# Canonical (Foldy–Shirokov) realisation of the Poincaré generators

## Statement

**Conventions.** Units are such that $\hbar=c=1$, the metric is $(+,-,-,-)$, and repeated indices are summed. A free particle has mass $m>0$, positive energy and spin $S=0,\tfrac12,1,\dots$ Its wave function $\psi(\mathbf p)$ has $2S+1$ components and the squared norm $\int d^3p\,\psi^\dagger\psi$. Operator identities refer to smooth wave functions of compact support. The momentum $\mathbf p$ acts by multiplication, the canonical position is $\mathbf x=i\nabla_{\mathbf p}$, and $\mathbf s$ denotes the constant Hermitian spin matrices:

$$[x_j,p_k]=i\delta_{jk},\qquad [s_j,s_k]=i\epsilon_{jkl}s_l,\qquad \mathbf s^2=S(S+1).\tag{1}$$

The components of $\mathbf x$ commute with one another, and $\mathbf s$ commutes with $\mathbf x$ and $\mathbf p$. We write $p=|\mathbf p|$, $E=\sqrt{m^2+p^2}$ and $\mathbf L=\mathbf x\times\mathbf p$. Operators are in the Schrödinger picture at time $t$.

The signs of the generators of time translations $H$, space translations $\mathbf P$, rotations $\mathbf J$ and boosts $\mathbf K$ are those for which the Poincaré algebra reads

$$[P_j,P_k]=[P_j,H]=[J_j,H]=0,\tag{2a}$$

$$[J_j,V_k]=i\epsilon_{jkl}V_l\qquad(\mathbf V=\mathbf P,\mathbf J,\mathbf K),\tag{2b}$$

$$[K_j,P_k]=i\delta_{jk}H,\qquad [K_j,H]=iP_j,\tag{2c}$$

$$[K_j,K_k]=-i\epsilon_{jkl}J_l.\tag{2d}$$

**Generators.** For every spin $S$ the relations (2a)–(2d) are satisfied by

$$H=E,\qquad \mathbf P=\mathbf p,\qquad \mathbf J=\mathbf x\times\mathbf p+\mathbf s,\tag{3a}$$

$$\mathbf K=\tfrac12(\mathbf xE+E\mathbf x)-t\,\mathbf p-\frac{\mathbf s\times\mathbf p}{E+m}.\tag{3b}$$

**Pauli–Lubanski vector.** The four-vector defined by

$$W^0=\mathbf P\cdot\mathbf J,\qquad \mathbf W=H\mathbf J+\mathbf P\times\mathbf K\tag{4}$$

has the components

$$W^0=\mathbf s\cdot\mathbf p,\qquad \mathbf W=m\,\mathbf s+\frac{\mathbf p\,(\mathbf s\cdot\mathbf p)}{E+m}.\tag{5}$$

The two invariants are $P_\mu P^\mu=m^2$ and $W_\mu W^\mu=-m^2S(S+1)$.

**Centre of energy.** The operator defined by

$$\mathbf R=\tfrac12\left[H^{-1}(\mathbf K+t\mathbf P)+(\mathbf K+t\mathbf P)H^{-1}\right]\tag{6}$$

is displaced from the canonical position at right angles to the momentum:

$$\mathbf R=\mathbf x-\frac{\mathbf s\times\mathbf p}{E(E+m)}.\tag{7}$$

The angular momentum about the centre of energy is $\mathbf W/E$, and for $S>0$ the components of $\mathbf R$ do not commute:

$$\mathbf J=\mathbf R\times\mathbf p+\frac{\mathbf W}{E},\qquad [R_j,R_k]=-i\epsilon_{jkl}\frac{W_l}{E^3}.\tag{8}$$

## A 1 MeV positron beam

Take free positrons, with $S=\tfrac12$ and $m=$ 0.511 MeV, moving along $+z$ with a kinetic energy of 1 MeV. Then $E=$ 1.51 MeV, $p=$ 1.42 MeV and $\gamma=E/m=$ 2.96. Let each wave function be a scalar packet times a constant spinor, and take the limit in which the packet is concentrated at the beam momentum. The operators $W^\mu$ and $\mathbf R-\mathbf x$ are linear in $\mathbf s$ and contain no derivative. Their mean values therefore follow by inserting the beam momentum and the mean spin $\langle\mathbf s\rangle$.

For spin along $+x$, the vector $-\langle\mathbf s\rangle\times\mathbf p$ points along $+y$. With $\hbar$ and $c$ restored, (7) gives a displacement of length

$$d=\frac{\hbar c\;pc}{2E(E+mc^2)}=\frac{\hbar}{2mc}\,\frac1\gamma\sqrt{\frac{\gamma-1}{\gamma+1}},\tag{9}$$

where $\hbar/mc=$ 386 fm. The mean values for the two polarisations are as follows.

| Quantity | Spin along $+z$ | Spin along $+x$ |
|---|---|---|
| $\langle W^0\rangle$ | $p/2=$ 0.711 MeV | 0 |
| $\langle\mathbf W\rangle$ | $E/2=$ 0.755 MeV, along $z$ | $m/2=$ 0.255 MeV, along $x$ |
| $\langle\mathbf R-\mathbf x\rangle$ | 0 | $d=$ 45.9 fm, along $y$ |

Reversing the transverse spin reverses the displacement. Two packets with the same $\langle\mathbf x\rangle$ and spins along $\pm x$ thus have centres of energy 91.8 fm apart. By (8), $\mathbf s=(\mathbf R-\mathbf x)\times\mathbf p+\mathbf W/E$. The transverse spin $\hbar/2$ accordingly divides into the moment $dp=$ 0.331 $\hbar$ of the displaced centre and the angular momentum $\hbar/2\gamma=$ 0.169 $\hbar$ about that centre.

The logarithmic derivative of (9) with respect to $\gamma$ is $1/(\gamma^2-1)-1/\gamma$, which changes from positive to negative at $\gamma=(1+\sqrt5)/2$. The displacement therefore has its maximum, 58.0 fm, at a kinetic energy of 0.316 MeV. The beam lies above this energy, where $d$ decreases with increasing $\gamma$.

The plot below shows the displacement (9) against the kinetic energy for transversely polarised positrons, on logarithmic axes, with the maximum and the beam energy marked. At low energy $d$ grows with the speed $v=pc^2/E$ as $\hbar v/4mc^2$, and at high energy it falls as $\hbar c/2E$. The maximum and the 1 MeV beam both lie in the crossover between these limits, where each of them overestimates $d$.

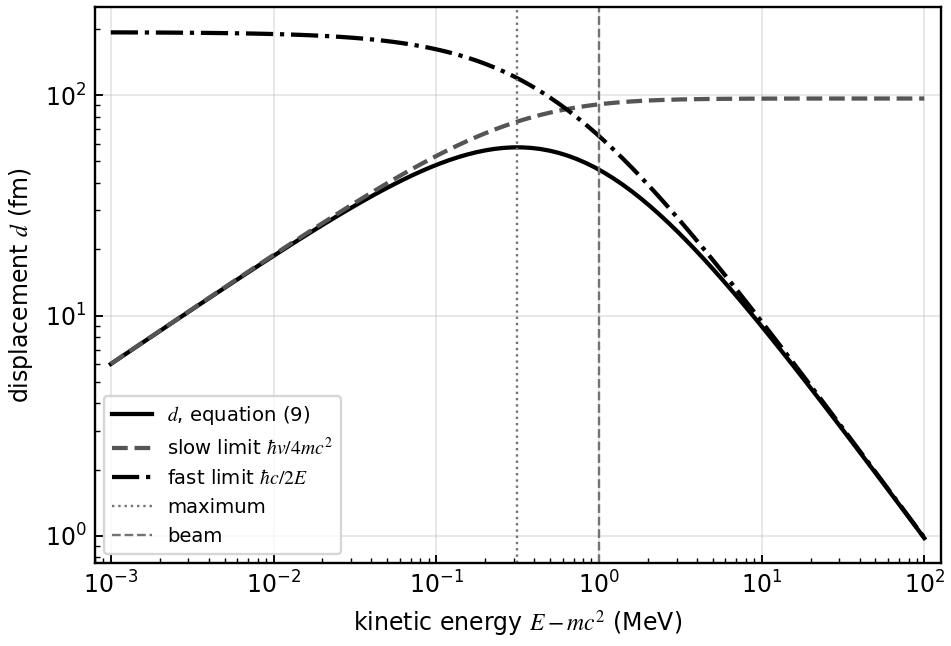

## First derivation: closing the commutators

The method is to adopt (3a), leave one function in the boost generator undetermined, and fix it by the algebra.

### Trial form

Put

$$\mathbf K=\mathbf N-t\,\mathbf p+f(E)\,\mathbf u,\qquad \mathbf N=\tfrac12(\mathbf xE+E\mathbf x),\qquad \mathbf u=\mathbf s\times\mathbf p,\tag{10}$$

with $f$ real and smooth for $E\ge m$. Each term is Hermitian. For any matrix function $F(\mathbf p)$ one has $[x_j,F]=i\partial_jF$, where $\partial_j=\partial/\partial p_j$, and in particular $[x_j,E]=ip_j/E$. Hence

$$\mathbf N=E\mathbf x+\frac{i\mathbf p}{2E}=E^{-1/2}(E\mathbf x)E^{1/2},\qquad [N_j,F]=iE\,\partial_jF.\tag{11}$$

### Relations that hold for any $f$

Functions of $\mathbf p$ without spin matrices commute, so $[P_j,P_k]=[P_j,H]=0$. By (1), the relation $[J_j,V_k]=i\epsilon_{jkl}V_l$ holds for $\mathbf V=\mathbf x,\mathbf p,\mathbf s$. The product rule for commutators extends it to vector products of these operators and shows that $\mathbf J$ commutes with $p^2$, hence with every function of $E$. This proves (2a) and (2b).

The last two terms of $\mathbf K$ in (10) commute with $\mathbf p$ and $E$. Equation (11) then gives $[K_j,p_k]=iE\delta_{jk}$ and $[K_j,E]=ip_j$, which is (2c). It follows that $\partial\mathbf K/\partial t+i[H,\mathbf K]=-\mathbf p+\mathbf p=0$, so $\mathbf K$ is a constant of the motion.

### The commutator of two boosts

The terms of $[K_j,K_k]$ proportional to $t$ are $-t[N_j,p_k]-t[p_j,N_k]=-itE\delta_{jk}+itE\delta_{jk}=0$. Three contributions remain.

*Orbital part.* From $[x_j,E]=ip_j/E$,

$$[Ex_j,Ex_k]=i(p_jx_k-p_kx_j)=-i\epsilon_{jkl}L_l.$$

Since $\mathbf L$ commutes with $E$, the similarity transformation in (11) leaves the right side unchanged, and $[N_j,N_k]=-i\epsilon_{jkl}L_l$.

*Mixed part.* By (11), $[N_j,fu_k]-[N_k,fu_j]$ equals $iE$ times a curl in momentum space. With $\nabla_{\mathbf p}\times\mathbf u=2\mathbf s$, $\nabla_{\mathbf p}f=f'\mathbf p/E$ and

$$\mathbf p\times\mathbf u=p^2\mathbf s-\mathbf p\,(\mathbf s\cdot\mathbf p),\tag{12}$$

where the prime means $d/dE$, this curl is

$$\partial_j(fu_k)-\partial_k(fu_j)=\epsilon_{jkl}\left[2f\,\mathbf s+\frac{f'}{E}\left(p^2\mathbf s-\mathbf p\,(\mathbf s\cdot\mathbf p)\right)\right]_l.\tag{13}$$

*Spin part.* With Cartesian unit vectors $\mathbf e_j$, one has $u_j=\mathbf s\cdot(\mathbf p\times\mathbf e_j)$. The spin algebra gives $[\mathbf s\cdot\mathbf a,\mathbf s\cdot\mathbf b]=i\,\mathbf s\cdot(\mathbf a\times\mathbf b)$ for numerical vectors $\mathbf a$ and $\mathbf b$. Because $(\mathbf p\times\mathbf e_j)\times(\mathbf p\times\mathbf e_k)=\epsilon_{jkl}p_l\,\mathbf p$,

$$[u_j,u_k]=i\epsilon_{jkl}\,p_l\,(\mathbf s\cdot\mathbf p).\tag{14}$$

The sum of the three contributions is

$$[K_j,K_k]=-i\epsilon_{jkl}\left[\mathbf L-(2Ef+p^2f')\,\mathbf s-(f^2-f')\,\mathbf p\,(\mathbf s\cdot\mathbf p)\right]_l.\tag{15}$$

### Solving for $f$

Relation (2d) requires the bracket in (15) to equal $\mathbf L+\mathbf s$. For $S=0$ this is already so. For $S>0$ and $p\ne0$, the components perpendicular to $\mathbf p$ fix the coefficient of $\mathbf s$, and the parallel component then fixes the other coefficient:

$$2Ef+p^2f'=-1,\qquad f'=f^2.\tag{16}$$

Eliminating $f'$ and using $p^2=E^2-m^2$ gives

$$p^2f^2+2Ef+1=\left[(E+m)f+1\right]\left[(E-m)f+1\right]=0.$$

Both roots, $f=-1/(E\pm m)$, satisfy $f'=f^2$ and so solve (16). They differ at every $E>m$, so a continuous $f$ follows one of them throughout. The root $-1/(E-m)$ diverges at $p=0$ and is excluded by the smoothness of $f$. Therefore $f=-1/(E+m)$, which proves (3b).

### The Pauli–Lubanski vector

Since $\mathbf p\cdot\mathbf L=0$, the time component is $W^0=\mathbf s\cdot\mathbf p$. Equation (11) gives $\mathbf p\times\mathbf N=E\,\mathbf p\times\mathbf x=-E\mathbf L$. With (12) and $p^2/(E+m)=E-m$,

$$\mathbf P\times\mathbf K=-E\mathbf L-(E-m)\,\mathbf s+\frac{\mathbf p\,(\mathbf s\cdot\mathbf p)}{E+m}.$$

Adding $H\mathbf J=E\mathbf L+E\mathbf s$ removes the orbital term and yields (5). Squaring gives

$$(W^0)^2-\mathbf W^2=-m^2\mathbf s^2+(\mathbf s\cdot\mathbf p)^2\left[1-\frac{2m}{E+m}-\frac{E-m}{E+m}\right].$$

The bracket vanishes, so $W_\mu W^\mu=-m^2S(S+1)$. The other invariant is $E^2-p^2=m^2$.

### The centre of energy

The orbital part of (6) is

$$\tfrac12\left(E^{-1}\mathbf N+\mathbf NE^{-1}\right)=\tfrac14\left(E^{-1}\mathbf xE+2\mathbf x+E\mathbf xE^{-1}\right)=\mathbf x,$$

because $E^{\mp1}\mathbf xE^{\pm1}=\mathbf x\pm i\mathbf p/E^2$. The spin term of $\mathbf K$ commutes with $E$ and is divided by it. Thus $\mathbf R=\mathbf x+g\,\mathbf u$ with $g=-1/[E(E+m)]$, which is (7).

By (12), $\mathbf J-\mathbf R\times\mathbf p=\mathbf s+g\,\mathbf p\times\mathbf u=\mathbf W/E$, the first relation of (8). Equations (13) and (14), with $g$ in place of $f$, give

$$[R_j,R_k]=i\epsilon_{jkl}\left[\left(2g+\frac{p^2g'}{E}\right)\mathbf s+\left(g^2-\frac{g'}{E}\right)\mathbf p\,(\mathbf s\cdot\mathbf p)\right]_l.$$

With $g'=(2E+m)/[E^2(E+m)^2]$, the two coefficients are $-m/E^3$ and $-1/[E^3(E+m)]$. Comparison with (5) proves the second relation of (8).

## Second derivation: the induced representation

The method is to construct finite Poincaré transformations from the rotations of the particle at rest and then differentiate them. No trial form for $\mathbf K$ enters.

### Lorentz transformations as $2\times2$ matrices

Associate with a four-vector $q$ the Hermitian matrix $\hat q=q^0+\boldsymbol\sigma\cdot\mathbf q$, where $\boldsymbol\sigma$ denotes the Pauli matrices. Its determinant is $q_\mu q^\mu$. A matrix $A\in SL(2,\mathbb C)$ defines a proper orthochronous Lorentz transformation $\Lambda$ by $\hat q\mapsto A\hat qA^\dagger$. Transformations are active, and $\Lambda\mathbf p$ denotes the spatial part of the image of $(E,\mathbf p)$.

The identity $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ gives the first-order changes. For a rotation, $A=e^{-i\boldsymbol\theta\cdot\boldsymbol\sigma/2}$, they are $\delta E=0$ and $\delta\mathbf p=\boldsymbol\theta\times\mathbf p$. For a boost of rapidity $\boldsymbol\eta$, $A=e^{\boldsymbol\eta\cdot\boldsymbol\sigma/2}$, they are

$$\delta E=\boldsymbol\eta\cdot\mathbf p,\qquad \delta\mathbf p=E\boldsymbol\eta.\tag{17}$$

The Jacobian of (17) is $1+\boldsymbol\eta\cdot\mathbf p/E=1+\delta E/E$. Rotations preserve both $d^3p$ and $E$, so the measure $d^3p/E$ is Lorentz invariant.

Choose as standard boost the positive Hermitian matrix

$$B(\mathbf p)=\nu\,(M+\boldsymbol\sigma\cdot\mathbf p),\qquad M=E+m,\qquad \nu=(2mM)^{-1/2}.\tag{18}$$

From $M^2-p^2=2mM$ it follows that $\det B=1$ and $B^{-1}=\nu(M-\boldsymbol\sigma\cdot\mathbf p)$. From $M^2+p^2=2EM$ it follows that $BB^\dagger=\hat p/m$. Thus $B(\mathbf p)$ carries the rest momentum $(m,\mathbf 0)$ to $(E,\mathbf p)$.

### The representation

Define the Wigner rotation

$$w(A,\mathbf p)=B(\Lambda\mathbf p)^{-1}A\,B(\mathbf p).\tag{19}$$

It maps the rest momentum to itself, so $ww^\dagger=1$ and $w\in SU(2)$. Inserting $B(\Lambda_1\mathbf p)B(\Lambda_1\mathbf p)^{-1}$ between two factors $A_2$ and $A_1$ shows that

$$w(A_2A_1,\mathbf p)=w(A_2,\Lambda_1\mathbf p)\,w(A_1,\mathbf p).\tag{20}$$

Let $D$ be the spin-$S$ representation of $SU(2)$, with $D(e^{-i\boldsymbol\theta\cdot\boldsymbol\sigma/2})=e^{-i\boldsymbol\theta\cdot\mathbf s}$. On functions $\phi(\mathbf p)$ with squared norm $\int(d^3p/E)\,\phi^\dagger\phi$, let the transformation $A$ followed by a translation $b^\mu$ act as

$$[U(b,A)\phi](\mathbf p)=e^{i(b^0E-\mathbf b\cdot\mathbf p)}\,D\big(w(A,\Lambda^{-1}\mathbf p)\big)\,\phi(\Lambda^{-1}\mathbf p).\tag{21}$$

This operator is unitary because $D$ is unitary and the measure is invariant. Equation (20) and the invariance of the scalar product in the exponent give the group law

$$U(b_2,A_2)\,U(b_1,A_1)=U(b_2+\Lambda_2b_1,\,A_2A_1).$$

The generators at $t=0$ are defined by the expansion

$$U=1+ib^0H-i\mathbf b\cdot\mathbf P-i\boldsymbol\theta\cdot\mathbf J+i\boldsymbol\eta\cdot\mathbf K+\cdots\tag{22}$$

The generators of a representation obey the Lie algebra of the group. In the matrices $A$ themselves, $\mathbf J$ corresponds to $\boldsymbol\sigma/2$ and $\mathbf K$ to $-i\boldsymbol\sigma/2$, and the Pauli commutators give (2d) and the cases $\mathbf V=\mathbf J,\mathbf K$ of (2b). Translations commute with one another, and the group law implies $U^{-1}P^\mu U=\Lambda^\mu{}_\nu P^\nu$ for $b=0$. To first order in $\boldsymbol\theta$ and $\boldsymbol\eta$ these two facts give (2a), the remaining case of (2b), and (2c). The algebra is therefore established before the generators are computed.

### Translations and rotations

The phase in (21) gives $H=E$ and $\mathbf P=\mathbf p$. For a rotation, (18) shows that $B(\Lambda\mathbf p)=AB(\mathbf p)A^{-1}$, so $w=A$. Then

$$\delta\phi=-i\boldsymbol\theta\cdot\mathbf s\,\phi-(\boldsymbol\theta\times\mathbf p)\cdot\nabla_{\mathbf p}\phi,$$

and comparison with (22) gives $\mathbf J=-i\mathbf p\times\nabla_{\mathbf p}+\mathbf s$.

### Boosts

Let $\delta B$ be the change of $B$ under (17). To first order, (19) becomes

$$w-1=\tfrac12B^{-1}(\boldsymbol\sigma\cdot\boldsymbol\eta)B-B^{-1}\delta B.$$

Since $w$ is unitary, $w-1$ is anti-Hermitian to this order. The Hermitian parts of the two terms therefore cancel, and it suffices to find their anti-Hermitian parts. The first term is

$$\tfrac12\nu^2\left\{M^2\,\boldsymbol\sigma\cdot\boldsymbol\eta+M\,[\boldsymbol\sigma\cdot\boldsymbol\eta,\boldsymbol\sigma\cdot\mathbf p]-(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\boldsymbol\eta)(\boldsymbol\sigma\cdot\mathbf p)\right\}.$$

Its anti-Hermitian part comes from the commutator and equals $i\boldsymbol\sigma\cdot(\boldsymbol\eta\times\mathbf p)/2m$. The second term contains

$$B^{-1}\delta B=\frac{\delta\nu}{\nu}+\nu^2(M-\boldsymbol\sigma\cdot\mathbf p)(\delta E+E\,\boldsymbol\sigma\cdot\boldsymbol\eta),$$

whose anti-Hermitian part is $iE\,\boldsymbol\sigma\cdot(\boldsymbol\eta\times\mathbf p)/2mM$. Subtracting, with $1-E/M=m/M$, gives

$$w=1+\frac{i\,\boldsymbol\sigma\cdot(\boldsymbol\eta\times\mathbf p)}{2(E+m)},\qquad D(w)=1-i\boldsymbol\eta\cdot\frac{\mathbf s\times\mathbf p}{E+m}.\tag{23}$$

Replacing $\mathbf p$ by $\Lambda^{-1}\mathbf p$ in (23) changes it at second order in $\boldsymbol\eta$. The shifted argument of $\phi$ in (21) contributes $-E\boldsymbol\eta\cdot\nabla_{\mathbf p}\phi$. The boost generator acting on $\phi$ is thus

$$\mathbf K_\phi=iE\,\nabla_{\mathbf p}-\frac{\mathbf s\times\mathbf p}{E+m}.\tag{24}$$

The spin term of the boost generator is the infinitesimal Wigner rotation.

### Change of norm and time dependence

The map $\psi=E^{-1/2}\phi$ is unitary from the invariant norm to the norm $\int d^3p\,\psi^\dagger\psi$. It leaves $H$, $\mathbf P$ and $\mathbf J$ unchanged, since they commute with $E$, and with $\mathbf x=i\nabla_{\mathbf p}$ they take the form (3a). The boost generator becomes

$$\mathbf K(0)=E^{-1/2}\mathbf K_\phi E^{1/2}=E^{1/2}\mathbf xE^{1/2}-\frac{\mathbf s\times\mathbf p}{E+m}.\tag{25}$$

Both $E^{1/2}\mathbf xE^{1/2}$ and $\tfrac12(\mathbf xE+E\mathbf x)$ equal $E\mathbf x+i\mathbf p/2E$. On the state $e^{-iHt}\psi$ the same boost is generated by

$$\mathbf K(t)=e^{-iHt}\mathbf K(0)e^{iHt}=\mathbf K(0)-t\,\mathbf P.$$

The commutator series ends after its linear term because $[H,\mathbf K]=-i\mathbf P$ commutes with $H$. Conjugation by $e^{-iHt}$ preserves all commutators and leaves $H$, $\mathbf P$ and $\mathbf J$ unchanged. This proves (3b) and the algebra at every $t$.

### The Pauli–Lubanski vector

Collect the Lorentz generators in the antisymmetric tensor $\mathcal M^{\mu\nu}$, with $\mathcal M^{jk}=\epsilon_{jkl}J_l$ and $\mathcal M^{j0}=K_j$. With $\epsilon^{0123}=-1$, definition (4) reads $W^\mu=\tfrac12\epsilon^{\mu\nu\rho\sigma}P_\nu\mathcal M_{\rho\sigma}$, so $W^\mu$ is a four-vector. Its commutator with a momentum component contracts $\epsilon^{\mu\nu\rho\sigma}$ with a product of two momenta and vanishes. A differential operator that commutes with $\mathbf p$ is multiplication by a matrix, here $W^\mu(\mathbf p)$. By (21), the four-vector law then takes the form

$$W^\mu(\Lambda\mathbf p)=\Lambda^\mu{}_\nu\,D(w)\,W^\nu(\mathbf p)\,D(w)^{-1},\qquad w=w(A,\mathbf p).\tag{26}$$

At $\mathbf p=0$ every term of (4) with a factor $\mathbf p$ on the left vanishes, leaving $W^0=0$ and $\mathbf W=m\mathbf s$. Apply (26) to this rest value with $A=B(\mathbf p)$, for which (19) gives $w=1$. This boost has Lorentz factor $E/m$ and velocity $\mathbf p/E$, so it sends $(0,m\mathbf s)$ to

$$W^0=\mathbf p\cdot\mathbf s,\qquad \mathbf W=m\mathbf s+(E-m)\,\frac{\mathbf p\,(\mathbf p\cdot\mathbf s)}{p^2}.$$

Since $(E-m)/p^2=1/(E+m)$, this is (5). The invariant $W_\mu W^\mu$ keeps its rest value $-m^2\mathbf s^2=-m^2S(S+1)$.

### The centre of energy

Equation (24) implies $[\mathbf K,F(H)]=i\mathbf PF'(H)$ for a smooth function $F$. Moving the powers of $H$ to the left shows that definition (6) and the product $H^{-1/2}\mathbf K(0)H^{-1/2}$ both equal $H^{-1}\mathbf K(0)-i\mathbf P/2H^2$. Hence, by (25),

$$\mathbf R=E^{-1/2}\,\mathbf K(0)\,E^{-1/2}=\mathbf x-\frac{\mathbf s\times\mathbf p}{E(E+m)},$$

which is (7).

## What each route assumes

**Common premises.** Both routes treat one free particle with $m>0$, positive energy and a finite number $2S+1$ of spin components. Both take (4) and (6) as the definitions of $W^\mu$ and $\mathbf R$, and both work on smooth wave functions of compact support. Neither uses a covariant wave equation or a negative-energy component.

**The commutator route** assumes:

- the canonical operators (1), and the forms (3a) of $H$, $\mathbf P$ and $\mathbf J$;
- the relations (2a)–(2d) as the conditions to be met;
- the trial form (10), whose spin term is linear in $\mathbf s$ and independent of $\mathbf x$;
- smoothness of $f$ down to $E=m$, which selects one of the two roots.

The spin matrices enter the closure of the algebra through their commutators alone, so the same $f$ serves for every $S$. The condition $m>0$ makes $E$ and $1/(E+m)$ smooth at $\mathbf p=0$. For $S>0$ the route proves that (3b) is the unique solution within the trial form. Its conclusions are identities between infinitesimal generators.

**The induced-representation route** assumes:

- the group law of translations and $SL(2,\mathbb C)$, and the theorem that the generators of a representation obey the Lie algebra of the group;
- rest states that transform under the spin-$S$ representation of $SU(2)$;
- the Hermitian standard boost (18), which fixes the spin basis at each momentum;
- the identification of $\mathbf x$ with $i\nabla_{\mathbf p}$ acting on $\psi=E^{-1/2}\phi$.

The condition $m>0$ supplies the rest frame and makes (18) finite. This route yields the finite unitary transformations (21), and the linearity of $\mathbf K$ in $\mathbf s$ is one of its results. Another standard boost $B(\mathbf p)r(\mathbf p)$, with $r(\mathbf p)\in SU(2)$, replaces $w$ by $r(\Lambda\mathbf p)^{-1}w\,r(\mathbf p)$. It therefore gives a unitarily equivalent representation, related to (21) by the matrix $D(r(\mathbf p))$.

By Wigner's classification theorem, every irreducible continuous unitary representation of this group with $m>0$ and positive energy is equivalent to (21) for some $S$. The generators of any such representation can thus be brought to the form (3a), (3b). Solving (5) and (7) then expresses the canonical variables through the generators:

$$\mathbf s=\frac1m\left(\mathbf W-\frac{\mathbf P\,W^0}{H+m}\right),\qquad \mathbf x=\mathbf R+\frac{\mathbf s\times\mathbf P}{H(H+m)}.$$